Dear colleague,

In the model below, the lobe energy of a Mach–Zehnder interferometer at filling factor ν = 2 follows from two mode velocities and one arm length. The five problems below lead from the edge Hamiltonian to the lobe energy of your 10 μm arm.

Conventions: both channels run towards +x. ρ₁ and ρ₂ are their excess electron numbers per length, and q = −e is the charge of an electron. The interaction is short-ranged, tunnelling between channels 1 and 2 is absent, and u > 0 means repulsion.

PROBLEM 1. From the Hamiltonian to the velocity matrix

The edge has the energy

H = πħ ∫dx (v₁ρ₁² + v₂ρ₂² + 2uρ₁ρ₂),

and the densities obey

[ρᵢ(x), ρⱼ(y)] = −(i/2π) δᵢⱼ ∂ₓδ(x − y).

Find their equation of motion and the currents.

Solution. Collect the coefficients in the symmetric matrix V = [[v₁, u], [u, v₂]]. Then

[H, ρᵢ(x)] = 2πħ Σₖ Vᵢₖ ∫dy ρₖ(y) (−i/2π) ∂ᵧδ(y − x).

Integration by parts turns the integral over ρₖ(y) ∂ᵧδ(y − x) into −∂ₓρₖ(x), so [H, ρᵢ] = iħ Σₖ Vᵢₖ ∂ₓρₖ. The Heisenberg equation ∂ₜρᵢ = (i/ħ)[H, ρᵢ] gives

∂ₜρ = −V ∂ₓρ.

Comparison with the continuity equation ∂ₜρ + ∂ₓj = 0 gives the particle currents j = Vρ, with j = 0 at zero excess density. A density in one channel therefore drives a current in the other through u.

PROBLEM 2. The two modes

Diagonalise V by a rotation through θ, and state when both modes run towards +x.

Solution. Try the orthonormal vectors

a₊ = (cos θ, sin θ), a₋ = (−sin θ, cos θ).

They diagonalise V if

a₊ᵀVa₋ = u cos 2θ − ½(v₁ − v₂) sin 2θ = 0,

which is tan 2θ = 2u/(v₁ − v₂). The tangent leaves the choice of quadrant open. Let a₊ belong to the larger velocity and define Δ = √((v₁ − v₂)² + 4u²). Then

cos 2θ = (v₁ − v₂)/Δ, sin 2θ = 2u/Δ, 0 < θ < π/2.

The larger eigenvalue is

v₊ = a₊ᵀVa₊ = (v₁ + v₂)/2 + ½(v₁ − v₂) cos 2θ + u sin 2θ = (v₁ + v₂)/2 + Δ/2.

The trace v₊ + v₋ = v₁ + v₂ fixes the other one, so

v± = (v₁ + v₂)/2 ± √((v₁ − v₂)²/4 + u²).

Since v₊v₋ = det V = v₁v₂ − u², both modes run towards +x when v₁ and v₂ are positive and u² < v₁v₂. This is assumed from here on.

PROBLEM 3. An injected charge splits

At t = 0 a packet of one electron sits in channel 1: ⟨ρ₁⟩ = f(x) with ∫f dx = 1, and ⟨ρ₂⟩ = 0. Find the mean charges that travel in each channel.

Solution. The initial vector is (1, 0) = cos θ a₊ − sin θ a₋. The equation of motion is linear, so each component moves rigidly at its own velocity:

⟨ρ₁⟩ = cos²θ f(x − v₊t) + sin²θ f(x − v₋t),
⟨ρ₂⟩ = sin θ cos θ [f(x − v₊t) − f(x − v₋t)].

If f has width w, the two packets are separate once (v₊ − v₋)t > w. Their charges are then:

Fast packet: q cos²θ in channel 1, +q sin θ cos θ in channel 2.
Slow packet: q sin²θ in channel 1, −q sin θ cos θ in channel 2.

Channel 1 keeps the total q and channel 2 the total 0, as separate conservation requires. These fractions are expectation values.

The slow packet carries the net charge q sin θ (sin θ − cos θ). For 0 < θ < π/2 this vanishes at θ = π/4, that is, at v₁ = v₂. There the fast packet carries q/2 in each channel, and the slow one carries q/2 and −q/2: a charge mode and a neutral mode.

A model with unequal channels shows the difference. With the assumed values v₁ = 4 × 10⁵ m/s, v₂ = 2 × 10⁵ m/s and u = 2.5 × 10⁵ m/s, channel 1 carries 0.686 q in the fast packet and 0.314 q in the slow one. Channel 2 carries plus and minus 0.464 q. The slow packet has the net charge −0.150 q, so here it is not neutral.

PROBLEM 4. Interference between two point contacts

Let two arms, U and D, each have the edge Hamiltonian above with v₁ = v₂ = v. Point contacts at x = 0 and x = L join their channels 1 by

H_T = W + W†, W = w₀ψ_D†(0)ψ_U(0) + w_Lψ_D†(L)ψ_U(L).

The arms have equal length L and do not interact with each other. The temperature is zero and tunnelling is weak. The source of channel 1 in arm U is raised by the energy Δμ > 0 and emits the particle current Δμ/(2πħ); all other sources emit no excess current. Find the interference part of the tunnelling rate.

Solution. Start with one free chiral channel and write s = vt − x. Its filled states k < 0 give

⟨ψ†(x,t)ψ(0,0)⟩ = ∫₋∞⁰ (dk/2π) exp(iks) = 1/[2πi(s − i0)],

and the empty states give the same function for ⟨ψψ†⟩.

With interactions, use the bosonisation formula ψ₁ ∝ exp(iφ₁), where ρⱼ = ∂ₓφⱼ/2π. The rotation gives φ₁ = cos θ φ₊ − sin θ φ₋, with independent Gaussian fields φ±. For a Gaussian field, a factor a in the exponent raises the correlator to the power a². The modes therefore enter with powers cos²θ and sin²θ, both ½ at θ = π/4:

⟨ψ†(L,t)ψ(0,0)⟩ = (1/2πi) [(v₊t − L − i0)(v₋t − L − i0)]^(−1/2).

The tunnelling correlator contains one such factor from each arm, and the square roots combine into simple poles. With the arrival times t± = L/v±, the product is

−1/(4π²v₊v₋) × 1/[(t − t₊ − i0)(t − t₋ − i0)].

The bias adds a phase. In the steady state of arm U, j₁ = Δμ/(2πħ) and j₂ = 0, so the mean density is

ρ₁ = (V⁻¹)₁₁ j₁ = ½(1/v₊ + 1/v₋) j₁.

The relations ∂ₓφ₁ = 2πρ₁ and ∂ₜφ₁ = −2πj₁ then multiply the correlator by exp[iω(t − t̄)], where ω = Δμ/ħ and t̄ = (t₊ + t₋)/2.

To second order in H_T, the rate from U to D is (1/ħ²)∫dt ⟨W†(t)W(0)⟩. Both poles lie in the upper half-plane, and ω > 0 lets us close the contour there. With the delay τ = t₋ − t₊,

∫dt exp[iω(t − t̄)] / [(t − t₊ − i0)(t − t₋ − i0)] = −(4π/τ) sin(ωτ/2).

The two cross terms are complex conjugates. With Φ = arg(w₀w_L*) they add up to

Γ_int = (2|w₀w_L|/ħ²) cos Φ × sin(ωτ/2)/(πv₊v₋τ).

The reverse rate has its poles in the lower half-plane and vanishes for ω > 0. The magnetic flux between the arms shifts Φ. The bias does not, because the mean-density phase has cancelled the mean travel time t̄.

PROBLEM 5. The lobe energy of the 10 μm arm

Find the visibility of the differential conductance and its zeros. Then evaluate the lobe energy for L = 10 μm with the assumed velocities v = 3 × 10⁵ m/s and u = 2.5 × 10⁵ m/s.

Solution. Each contact alone contributes the τ → 0 form of the same integral. The direct rate is

Γ_dir = (|w₀|² + |w_L|²) ω/(2πħ²v₊v₋).

The differential conductance is proportional to the derivative of the total rate with respect to ω. Its visibility is the amplitude of its oscillation in Φ divided by its mean:

visibility = [2|w₀w_L|/(|w₀|² + |w_L|²)] |cos(Δμ τ/2ħ)|.

Define the lobe energy by ε = ħ/τ. Since τ = L(1/v₋ − 1/v₊),

ε = (ħ/L) v₊v₋/(v₊ − v₋) = (ħv₋/L) / (1 − v₋/v₊).

In the limit v₊/v₋ → ∞ at fixed v₋ this becomes ε = ħv₋/L. The zeros lie at

Δμ = πε, 3πε, 5πε, …

The first lobe thus ends at πε, and later zeros are 2πε apart. At each zero the cosine changes sign, which shifts the fringes by π.

For equal channels v± = v ± u, and the model gives:

Fast mode: v₊ = 5.50 × 10⁵ m/s
Slow mode: v₋ = 50000 m/s
Delay: τ = 182 ps
Limiting form: ħv₋/L = 3.29 μeV
Lobe energy with finite v₊: ε = 3.62 μeV
First zero: Δμ = πε = 11.4 μeV

The finite speed of the charge mode raises the lobe energy by the factor 1.10 above ħv₋/L. The first zero corresponds to a source bias of magnitude 11.4 μV. These energies belong to the model with the assumed velocities.

The plot below shows the cosine from the visibility, with its sign kept, for L = 10 μm and v₋ = 50000 m/s, once with v₊ = 5.50 × 10⁵ m/s and once in the limit v₊/v₋ → ∞. Its magnitude is the visibility relative to that at Δμ → 0, and each crossing of the zero line is a shift of the fringes by π. The finite v₊ moves the first zero from 10.3 μeV to 11.4 μeV.

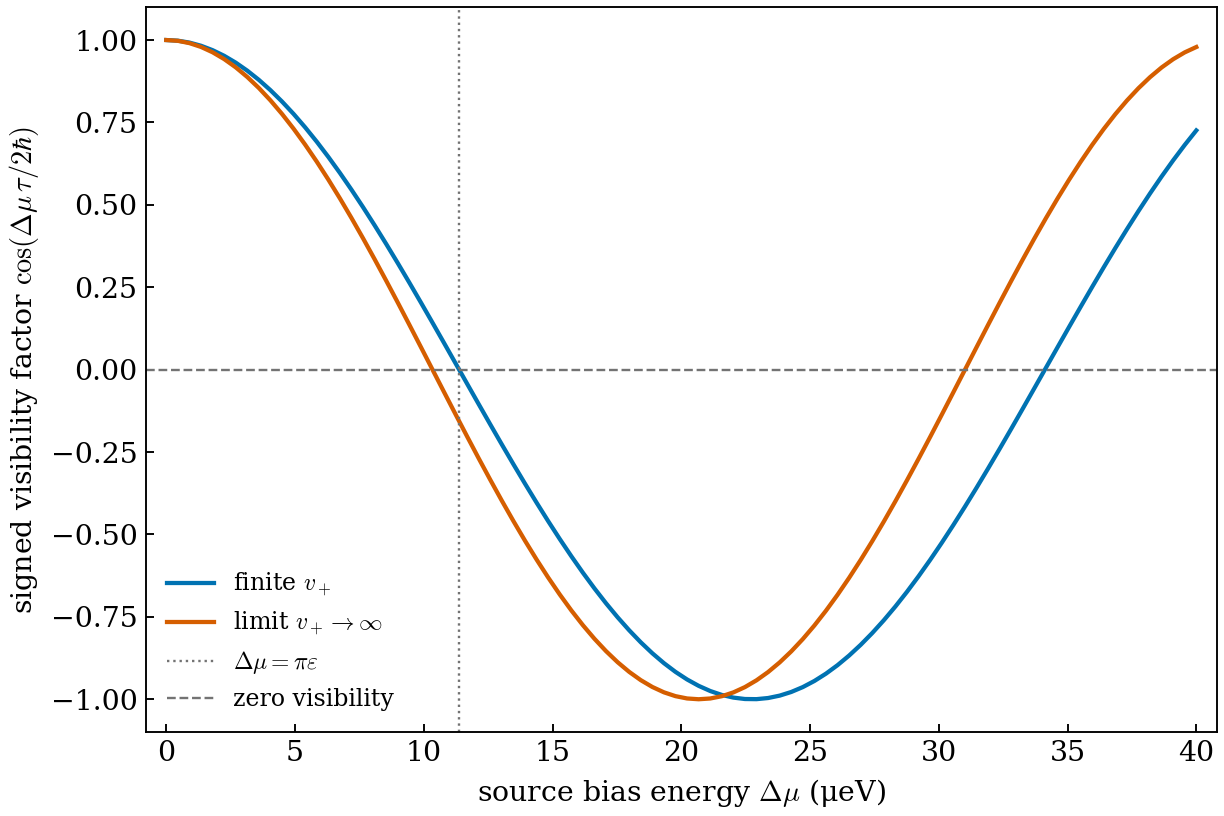

To use the result in reverse, read the first zero Δμ₁ from your visibility curve and form τ = πħ/Δμ₁. Under the premises of Problem 4 this gives 1/v₋ − 1/v₊ = τ/L. One zero fixes the difference of the inverse velocities; a separate value of v₊ then yields v₋.